Dear Clara,

Two MoS$_2$ monolayers facing each other across a vacuum gap can be treated as two slabs whose molecules attract in pairs. The sum over pairs gives a closed formula for the energy per area. It joins the inverse-square law of thick bodies to the inverse-fourth-power law of thin sheets, and it tells you which slope to expect at a given gap. I derive it here from a single molecule upwards, and then put in numbers for your two layers.

\section*{Premises}

\begin{enumerate}
\item A molecule of body 1 and a molecule of body 2 at distance $r$ have the energy
\begin{equation}
w(r)=-\frac{C}{r^{6}},\qquad C>0, \label{pair}
\end{equation}
with the same $C$ for all orientations and all distances that occur. The zero of energy is at infinite separation.
\item The energies of all such pairs add, and the space between the bodies is empty.
\item Each body is a uniform continuum, with $\rho_1$ and $\rho_2$ molecules per volume. Sums over molecules thereby become integrals.
\item The faces are flat, parallel and laterally unbounded. Their distance is $D>0$. The bodies are rigid, so the energy inside each body does not change with $D$ and is left out.
\end{enumerate}

For MoS$_2$, ``molecule'' will mean one formula unit. Every integrand below has one sign throughout, so by Tonelli's theorem the integrations may be done in any order.

\section*{One molecule and one thin layer}

Place a molecule at height $\zeta$ above a plane layer of thickness $d\zeta$ and density $\rho$. Divide the layer into rings centred on the foot of the perpendicular from the molecule. A ring of radius $s$ and width $ds$ has the volume $2\pi s\,ds\,d\zeta$, and all its molecules lie at the distance $r=\sqrt{s^2+\zeta^2}$. The sum over the rings needs the integral of $r^{-6}$ over the plane. With $q=s^2+\zeta^2$ and $dq=2s\,ds$ it is
\begin{equation}
\int_0^\infty\frac{2\pi s\,ds}{(s^2+\zeta^2)^3}
=\pi\int_{\zeta^2}^{\infty}\frac{dq}{q^3}
=\frac{\pi}{2\zeta^4}. \label{plane}
\end{equation}
The layer therefore contributes $-\pi\rho C\,d\zeta/(2\zeta^4)$. Summing over the two lateral directions has lowered the power from six to four.

\section*{One molecule and a wall}

A half-space whose face lies at distance $z$ from the molecule is a stack of such layers, with $\zeta$ running from $z$ to infinity. Hence
\begin{equation}
U(z)=-\frac{\pi\rho C}{2}\int_z^\infty\frac{d\zeta}{\zeta^4}
=-\frac{\pi\rho C}{6z^3}. \label{wall}
\end{equation}
The force on the molecule along the outward normal of the wall is $-dU/dz=-\pi\rho C/(2z^4)$. Its negative sign means that the molecule is pulled towards the wall.

\section*{Two half-spaces}

Now let the wall be body 2, and cut from body 1 a column of unit cross-section perpendicular to the faces. Every molecule of the column interacts with the whole of body 2. Each pair joins one molecule of the column to one of body 2, so it is counted once and no factor $1/2$ appears. By lateral uniformity, the energy of the column is the interaction energy per area.

The column holds $\rho_1\,dz$ molecules between the distances $z$ and $z+dz$ from the face of body 2. With \eqref{wall},
\begin{equation}
W_\infty(D)=-\frac{\pi\rho_1\rho_2C}{6}\int_D^\infty\frac{dz}{z^3}
=-\frac{\pi\rho_1\rho_2C}{12D^2}.
\end{equation}
Define the Hamaker constant by
\begin{equation}
A=\pi^2C\rho_1\rho_2. \label{A}
\end{equation}
Since $C$ is an energy times the sixth power of a length, $A$ is an energy. The result becomes
\begin{equation}
W_\infty(D)=-\frac{A}{12\pi D^2}. \label{half}
\end{equation}

\section*{Two slabs}

Let the bodies have the finite thicknesses $t_1$ and $t_2$. For a molecule at distance $z$ from the near face of slab 2, the layers of that slab run from $\zeta=z$ to $\zeta=z+t_2$. The integral in \eqref{wall} then has a finite upper limit, and the molecule has the energy
\begin{equation}
U_2(z)=-\frac{\pi\rho_2C}{6}\left[\frac1{z^3}-\frac1{(z+t_2)^3}\right]. \label{molslab}
\end{equation}
The molecules of slab 1 lie between $z=D$ and $z=D+t_1$. The two terms of \eqref{molslab} need the integrals
\begin{align}
\int_D^{D+t_1}\frac{dz}{z^3}&=\frac12\left[\frac1{D^2}-\frac1{(D+t_1)^2}\right],\\
\int_D^{D+t_1}\frac{dz}{(z+t_2)^3}&=\frac12\left[\frac1{(D+t_2)^2}-\frac1{(D+t_1+t_2)^2}\right].
\end{align}
Subtract the second from the first, multiply by $-\pi\rho_1\rho_2C/6$ and insert \eqref{A}:
\begin{equation}
W(D)=-\frac{A}{12\pi}\left[\frac1{D^2}-\frac1{(D+t_1)^2}-\frac1{(D+t_2)^2}+\frac1{(D+t_1+t_2)^2}\right]. \label{slabs}
\end{equation}

The four terms have a direct reading. A slab is a half-space from which the half-space behind its rear face has been removed. Doing this for both bodies gives four pairs of half-spaces, at the distances $D$, $D+t_1$, $D+t_2$ and $D+t_1+t_2$. A pair with one removed body enters with the opposite sign, and the pair of two removed bodies enters with the original sign. If both thicknesses grow without bound at fixed $D$, the last three terms vanish and \eqref{half} returns.

\section*{How the slope changes with the gap}

The same energy has a second form that shows its behaviour without any cancellation between terms. Take a layer at depth $x$ in slab 1 and a layer at depth $y$ in slab 2, both depths measured from the near faces. Their distance is $D+x+y$. By \eqref{plane}, and with $\pi\rho_1\rho_2C/2=A/(2\pi)$,
\begin{equation}
W(D)=-\frac{A}{2\pi}\int_0^{t_1}\!dx\int_0^{t_2}\!dy\,\frac1{(D+x+y)^4}. \label{double}
\end{equation}

Multiply the magnitude by $D^4$:
\begin{equation}
D^4|W|=\frac{A}{2\pi}\int_0^{t_1}\!dx\int_0^{t_2}\!dy\left(1+\frac{x+y}{D}\right)^{-4}. \label{D4}
\end{equation}
For $x+y>0$ the integrand grows with $D$, so $D^4|W|$ grows with $D$. The integrand lies between $[1+(t_1+t_2)/D]^{-4}$ and 1, and both bounds tend to 1 as $D\to\infty$. The double integral therefore tends to $t_1t_2$, which gives the thin-sheet law
\begin{equation}
W(D)\to-\frac{A\,t_1t_2}{2\pi D^4}\qquad\text{for } \frac{t_1+t_2}{D}\to0. \label{thin}
\end{equation}

Next multiply the magnitude by $D^2$ and measure the depths in units of the gap, $x=D\xi$ and $y=D\eta$:
\begin{equation}
D^2|W|=\frac{A}{2\pi}\int_0^{t_1/D}\!d\xi\int_0^{t_2/D}\!d\eta\,\frac1{(1+\xi+\eta)^4}. \label{D2}
\end{equation}
The integrand is positive and no longer contains $D$, while the region of integration shrinks as $D$ grows. So $D^2|W|$ falls with $D$. As $D\to0$ the region fills the whole quadrant, where the integral is
\begin{equation}
\int_0^\infty\!d\xi\int_0^\infty\!\frac{d\eta}{(1+\xi+\eta)^4}
=\int_0^\infty\frac{d\xi}{3(1+\xi)^3}=\frac16 .
\end{equation}
Thus $D^2|W|\to A/(12\pi)$, which is the half-space law again.

Define the local exponent of the energy
\begin{equation}
n(D)=-\frac{d\ln|W|}{d\ln D}. \label{n}
\end{equation}
The logarithmic derivative of $D^4|W|$ is $(4-n)/D$ and is positive. That of $D^2|W|$ is $(2-n)/D$ and is negative. Hence
\begin{equation}
2<n(D)<4 \label{range}
\end{equation}
at every finite gap and for every pair of finite thicknesses. In this model, finite thickness alone thus gives an energy exponent between 2 and 4.

\section*{Face distance or mid-plane distance?}

The thin-sheet law \eqref{thin} contains the face distance $D$. At a finite gap you could also insert the distance between the mid-planes,
\begin{equation}
L=D+\frac{t_1+t_2}{2}.
\end{equation}
These two choices enclose the slab result. To see this, write $g(\ell)=\ell^{-4}$ with $\ell=D+x+y$. The integral in \eqref{double} is $t_1t_2$ times the average of $g(\ell)$ over the two slabs.

Upper bound: except at the single point $x=y=0$, $\ell>D$ and so $g(\ell)<g(D)$.

Lower bound: since $g''(\ell)=20\,\ell^{-6}>0$, the curve lies above its tangent at $L$,
\begin{equation}
g(\ell)\ge g(L)+g'(L)(\ell-L),
\end{equation}
with equality at $\ell=L$ alone. The averages of $x$ and $y$ are $t_1/2$ and $t_2/2$, so the average of $\ell$ is $L$ and the linear term averages to zero. The average of $g(\ell)$ therefore exceeds $g(L)$. Together,
\begin{equation}
\frac{A\,t_1t_2}{2\pi L^4}<|W(D)|<\frac{A\,t_1t_2}{2\pi D^4}. \label{bounds}
\end{equation}

The left-hand side has a physical meaning. Collect all molecules of each slab in its mid-plane, with $\sigma_i=\rho_it_i$ molecules per area. By \eqref{plane} the two sheets have the energy $-\pi C\sigma_1\sigma_2/(2L^4)$ per area, and this equals $-At_1t_2/(2\pi L^4)$. Spreading the molecules over the thickness strengthens the attraction, because the pairs that come closer gain more than the pairs that move apart lose.

For equal slabs, $t_1=t_2=t$ and $L=D+t$, the gain can be written in closed form. The bracket in \eqref{slabs} is
\begin{align}
\frac1{(L-t)^2}+\frac1{(L+t)^2}-\frac2{L^2}
&=\frac{2(L^2+t^2)}{(L^2-t^2)^2}-\frac2{L^2}\nonumber\\
&=\frac{6L^2t^2-2t^4}{L^2(L^2-t^2)^2},
\end{align}
and therefore
\begin{equation}
W=-\frac{A\,t^2}{2\pi L^4}\;\frac{1-t^2/(3L^2)}{(1-t^2/L^2)^2}. \label{equal}
\end{equation}
The first factor is the energy of the two sheets. The second is the correction for thickness, and it tends to 1 as $t/L\to0$.

\section*{The pressure}

Hold slab 1 fixed and let $P=-dW/dD$ be the force per area on slab 2, counted positive when it pushes the slabs apart. Differentiating \eqref{slabs} term by term gives
\begin{equation}
P=-\frac{A}{6\pi}\left[\frac1{D^3}-\frac1{(D+t_1)^3}-\frac1{(D+t_2)^3}+\frac1{(D+t_1+t_2)^3}\right]. \label{P}
\end{equation}
Differentiating \eqref{double} under the integral shows that $dW/dD$ is positive, so $P$ is negative and the slabs attract at every gap. Because $W$ is negative as well, definition \eqref{n} becomes $n=DP/W$. The exponent follows from the energy and the pressure at one and the same gap.

\section*{Your two MoS$_2$ monolayers}

For the geometry I use the compiled lattice constants of bulk 2H-MoS$_2$ at 300~K, $a=$~3.16~\AA\ and $c=$~12.294~\AA\ (arXiv:1605.07067). The 2H cell contains two layers, with one formula unit each. The model gives each monolayer the thickness $t=c/2$ and the density of the bulk cell. With the cell volume $\sqrt3\,a^2c/2$,
\begin{equation}
\rho=\frac{4}{\sqrt3\,a^2c},\qquad \sigma=\rho t=\frac{2}{\sqrt3\,a^2}.
\end{equation}
This gives $t=$~0.615~nm and $\rho=$~18.8~nm$^{-3}$. The areal density $\sigma$ does not contain $c$. At a given mid-plane distance the assigned thickness therefore affects the energy through the second factor of \eqref{equal} and nowhere else.

For the pair coefficient between two formula units I take the assumed value $C=$~500~eV\,\AA$^6$. Equation \eqref{A} then gives $A=$~1.75~eV. The energies and the pressure below are proportional to this assumed $C$ and belong to the model. The ratios and the exponent do not contain $C$.

Let the gap between the slab faces be $D=$~2~nm, so that the mid-planes are $L=$~2.61~nm apart. The slab formula and the three simpler laws give:

\begin{center}
\begin{tabular}{lcc}
Law & $W$ (meV/nm$^2$) & Ratio to slabs\\
\hline
Slabs, \eqref{slabs} & −2.47 & 1\\
Half-spaces, \eqref{half} & −11.6 & 4.69\\
Thin sheets at $D$, \eqref{thin} & −6.56 & 2.66\\
Thin sheets at $L$, \eqref{bounds} & −2.25 & 0.909
\end{tabular}
\end{center}

The half-space law counts attracting matter behind the monolayers that is not there, and so it overstates the attraction. The two sheet laws enclose the slab value, as \eqref{bounds} requires. At this gap the mid-plane distance is the better choice for a one-term estimate: its error is smaller than that of the face distance.

The pressure from \eqref{P} is $P=$~−0.635~MPa, an attraction. The local exponent is $n=DP/W=$~3.21, between the 2 of thick bodies and the 4 of distant sheets. In this model, a logarithmic plot of $|W|$ against the face distance has the slope $-n=$~−3.21 at this gap.

The local exponent $n$ is plotted here against the face distance $D$, with both thicknesses held at $t=$~0.615~nm. It rises steadily from near the half-space value 2 towards the thin-sheet value 4. Your gap of 2~nm, marked by the vertical line, lies in the crossover, where neither power law gives the slope.

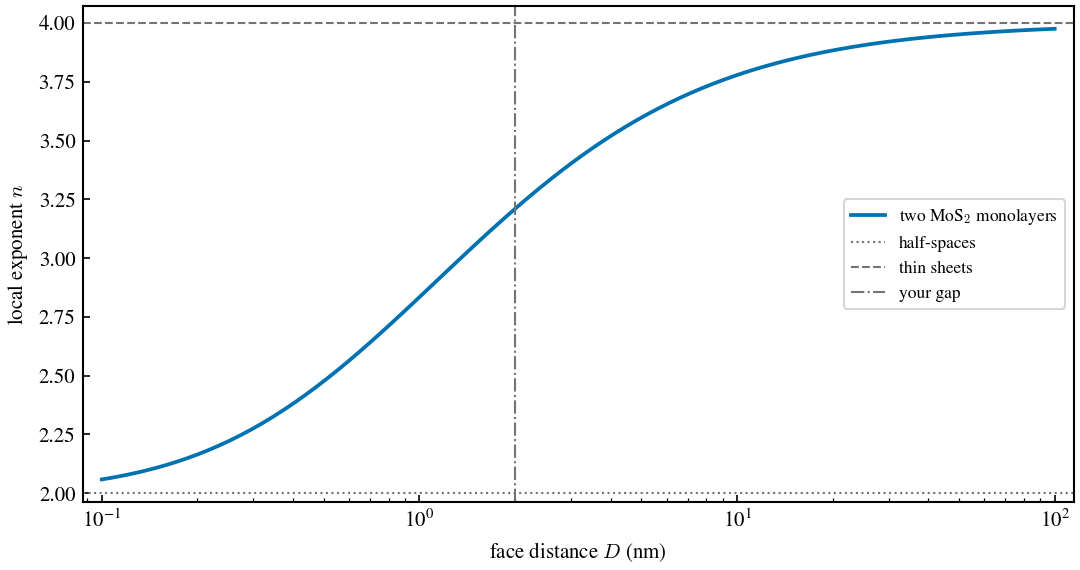

Yours,

Martin